# Solution key: electron states away from the minimum in the Δ valleys of silicon

**Question (20 marks).** To zero order, phonon scattering in the Δ valleys of Si obeys these rules: the g process (to the opposite valley) uses LO phonons, the f process (to a perpendicular valley) uses LA and TO phonons, and intravalley scattering by optical phonons is forbidden. All three rest on one assumption:

> **(A)** The matrix element is evaluated with both electron states at their valley minima.

Show where (A) enters the g rule and the intravalley rule. Then drop it for intravalley optical scattering, derive the first correction, and find its size.

**Conventions.** The valley lies on the $z$ axis at $k_0$, and $x,y,z$ are the cubic axes. Wave vectors $\mathbf k,\mathbf k'$ of the initial and final state are measured from the minimum, and $\perp$ marks their $xy$ part. The free electron mass is $m$, the transverse valley mass $m_t$. Spin-orbit coupling is left out. The vector $\mathbf u$ is the relative displacement of the two sublattices, and $U_i$ is the change of crystal potential per unit $u_i$ at phonon wave vector $\mathbf q\to0$.

## (a) Where the assumption enters (5 marks)

**Intravalley rule.** Let $|c\rangle$ be the Δ₁ state at the minimum. It belongs to a one-dimensional representation, so each operation of the group of Δ multiplies it by a phase, and $\langle c|U_i|c\rangle$ must be unchanged by the operation.

- The twofold rotation about $z$ keeps the sublattices and reverses $u_x$ and $u_y$. Hence $\langle c|U_x|c\rangle=\langle c|U_y|c\rangle=0$.
- The fourfold screw exchanges the sublattices, so it sends $u_z$ to $-u_z$. Hence $\langle c|U_z|c\rangle=0$.

No optical mode couples. Assumption (A) was used when the full group of Δ was applied to both states. *(2 marks)*

**g rule.** The final state at $-k_0$ is the complex conjugate of the initial one, so the element is $\int\psi\,\Delta V\,\psi\,d^3r$. With lattice constant $a$ and an assumed $k_0=$ 0.85 $\times\,2\pi/a$, the phonon has $q=-2k_0+4\pi/a$, which is 0.3 $\times\,2\pi/a$.

The twofold rotation multiplies $\psi$ by $\pm1$ and so leaves $\psi\psi$ unchanged. It reverses transverse displacements, which are therefore excluded.

The screw contains the shift $a/4$ along $z$. It multiplies $\psi$ by $\pm e^{-ik_0a/4}$ and a longitudinal mode by $\lambda e^{-iqa/4}$, with $\lambda=+1$ for LA (sublattices in phase) and $\lambda=-1$ for LO (in antiphase). The element survives if
$$\lambda\,e^{-i(2k_0+q)a/4}=\lambda\,e^{-i\pi}=1 ,$$
so $\lambda=-1$: LO. Here (A) places both states on the Δ axis. *(3 marks)*

## (b) First correction to the element (6 marks)

Away from the minimum, $\mathbf k\cdot\mathbf p$ theory gives, to first order,
$$|c,\mathbf k\rangle=e^{i\mathbf k\cdot\mathbf r}\Big[|c\rangle+\sum_j|j\rangle\,\frac{\hbar\,\mathbf k\cdot\langle j|\mathbf p|c\rangle}{m(E_c-E_j)}\Big].$$

**Which terms can occur.** The correction is linear in the wave vectors and in $\mathbf u$. Of the nine products $k_iu_j$, the group of Δ leaves one invariant combination, $k_xu_y+k_yu_x$. *(1 mark)*

**Intermediate states.** The states $j$ must therefore transform as Δ₅. The model keeps one Δ₅ pair $|X\rangle,|Y\rangle$, lying an energy $\varepsilon_5>0$ below $|c\rangle$, with
$$\langle c|p_x|X\rangle=\langle c|p_y|Y\rangle=P,\qquad \langle c|U_y|X\rangle=\langle c|U_x|Y\rangle=d .$$

**Phases.** Let $\Theta$ be complex conjugation combined with inversion about a bond centre. It leaves the wave vector unchanged, and $\Theta^2=1$, so $|c\rangle,|X\rangle,|Y\rangle$ can be chosen invariant under $\Theta$. Both $\mathbf p$ and $U_i$ commute with $\Theta$, so $P$ and $d$ are real. *(1 mark)*

**Finite phonon wave vector.** A displacement that varies in space adds a potential $iq_jW_j$ per unit displacement, with $W_j$ real and odd under inversion. Then $\Theta W_j\Theta^{-1}=-W_j$, so $\langle c|W_j|c\rangle=-\langle c|W_j|c\rangle^*$. Since $W_j$ is Hermitian, this element is zero, and no further linear term arises. *(1 mark)*

**Result.** Corrections of the initial and the final state add:
$$\boxed{V(\mathbf k',\mathbf k)=\frac{\hbar P d}{m\,\varepsilon_5}\,\big[K_xu_y+K_yu_x\big],\qquad \mathbf K=\mathbf k+\mathbf k'}$$
The sum $\mathbf k+\mathbf k'$ appears, not the phonon wave vector $\mathbf k'-\mathbf k$. *(3 marks)*

## (c) Eliminating the momentum element (3 marks)

The same Δ₅ pair shifts the band energy by $\hbar^2P^2k_\perp^2/(m^2\varepsilon_5)$, so
$$\frac1{m_t}=\frac1m+\frac{2P^2}{m^2\varepsilon_5},\qquad P^2=\frac{m\,\varepsilon_5}{2}\Big(\frac m{m_t}-1\Big).$$

At $q\to0$ the three optical modes are degenerate, and their polarisations form a complete orthonormal set. Summing $|V|^2$ over them replaces $[K_xu_y+K_yu_x]^2$ by $K_\perp^2u^2$. Divided by $d^2u^2$, the square of a zero-order element with constant $d$ for one mode, this gives
$$r=\Big(1-\frac{m_t}{m}\Big)\frac{\hbar^2K_\perp^2}{2m_t\,\varepsilon_5}.$$

## (d) Average over directions and energies (4 marks)

Take parabolic bands, one phonon energy $\hbar\omega$ for all $\mathbf q$ involved, equilibrium phonons and Boltzmann electrons at temperature $T$.

**Directions.** The final energy surface contains $-\mathbf k'$ with every $\mathbf k'$, so the cross term in $K_\perp^2$ averages to zero. On an ellipsoidal surface of energy $E$ above the minimum, the transverse part of the kinetic energy averages to $2E/3$. Therefore
$$\bar r=\frac23\Big(1-\frac{m_t}{m}\Big)\frac{E+E'}{\varepsilon_5},\qquad E'=E\pm\hbar\omega .$$
*(2 marks)*

**Energies.** By detailed balance, absorption and emission contribute equally to the mean rate. It is enough to average over absorption, where $E+E'=2E+\hbar\omega$ and the weight is $\sqrt{E(E+\hbar\omega)}\,e^{-E/k_BT}$. With $\alpha=\hbar\omega/(2k_BT)$ and the modified Bessel functions $K_1,K_2$,
$$\langle 2E+\hbar\omega\rangle=\hbar\omega\,\frac{K_2(\alpha)}{K_1(\alpha)} .$$
The ratio of the corrected mean rate to the mean rate of the zero-order reference is
$$\boxed{R=\frac23\Big(1-\frac{m_t}{m}\Big)\frac{\hbar\omega}{\varepsilon_5}\,\frac{K_2(\alpha)}{K_1(\alpha)}}$$
*(2 marks)*

As $T\to0$ the Bessel ratio tends to 1, and $R$ tends to the nonzero value
$$R_0=\frac23\Big(1-\frac{m_t}{m}\Big)\frac{\hbar\omega}{\varepsilon_5}.$$
The reason is energy conservation: initial and final energies in the same valley differ by $\hbar\omega$, so both states cannot sit at the minimum. For this process (A) fails even for an electron that starts at rest in the valley.

## (e) Size in the Δ valleys of Si (2 marks)

**Data.** The compiled optical phonon wavenumber is 517 cm⁻¹ (300 K; Ioffe Institute), which gives $\hbar\omega=$ 64.1 meV. It is used at all temperatures below. The model assumes $m_t=$ 0.19 $m$ and $\varepsilon_5=$ 4 eV.

| $T$ (K) | $\alpha$ | $K_2/K_1$ | $R$ | $\sqrt R$ |
|---|---|---|---|---|
| → 0 | → ∞ | 1 | 0.00865 | 0.0930 |
| 200 | 1.86 | 1.88 | 0.0163 | 0.128 |
| 300 | 1.24 | 2.35 | 0.0204 | 0.143 |
| 400 | 0.930 | 2.84 | 0.0245 | 0.157 |

At 300 K the correction is 0.0204 of the reference rate, more than twice its low-temperature limit. It acts like a zero-order coupling to one mode with the constant $\sqrt R\,d$, that is, 0.143 $d$.

**Comparison with the g process.** The allowed LO g process has the form of the reference: one mode, one final valley and a constant element. If its coupling constant is assumed equal to $d$ and its phonon energy equal to $\hbar\omega$, then $R$ is the ratio of the intravalley optical rate to the g rate. In this model the forbidden process stays below one twentieth of the allowed one at every temperature in the table.

The plot below shows $R$ against temperature for $\varepsilon_5=$ 4 eV, $m_t=$ 0.19 $m$ and $\hbar\omega=$ 64.1 meV. The ratio rises steadily with $T$. On cooling it approaches the nonzero limit $R_0$, marked by the horizontal line.

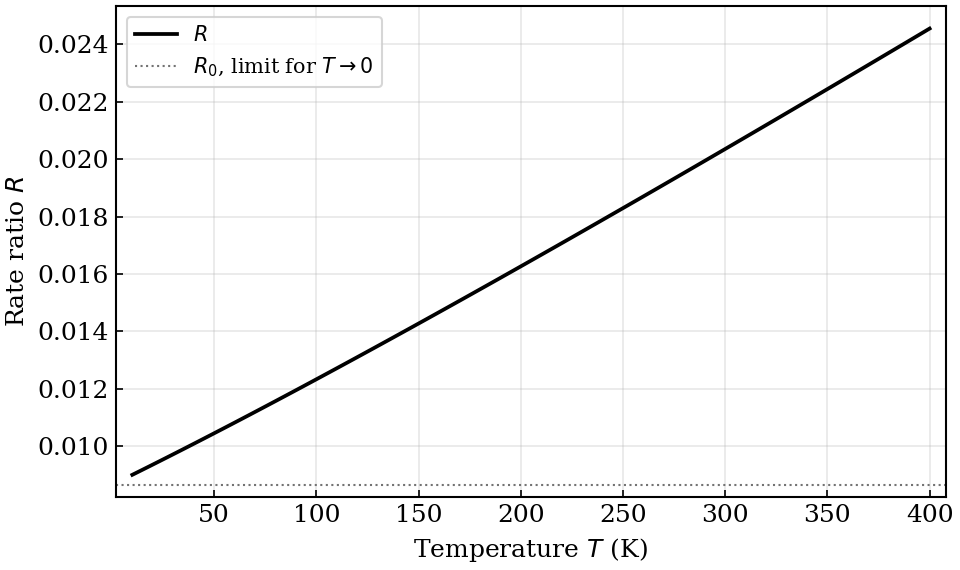

**Check of the expansion.** For a transverse kinetic energy $k_BT$, the weight of the Δ₅ pair in the electron state is $(1-m_t/m)\,k_BT/\varepsilon_5$. At 300 K this is 0.00524, below one hundredth, which supports the first-order treatment in (b).

**Conclusion.** Without (A), intravalley optical scattering in a Δ₁ valley is allowed at first order in the wave vector. In the model its rate relative to the reference is $R$, which is 0.0204 at 300 K.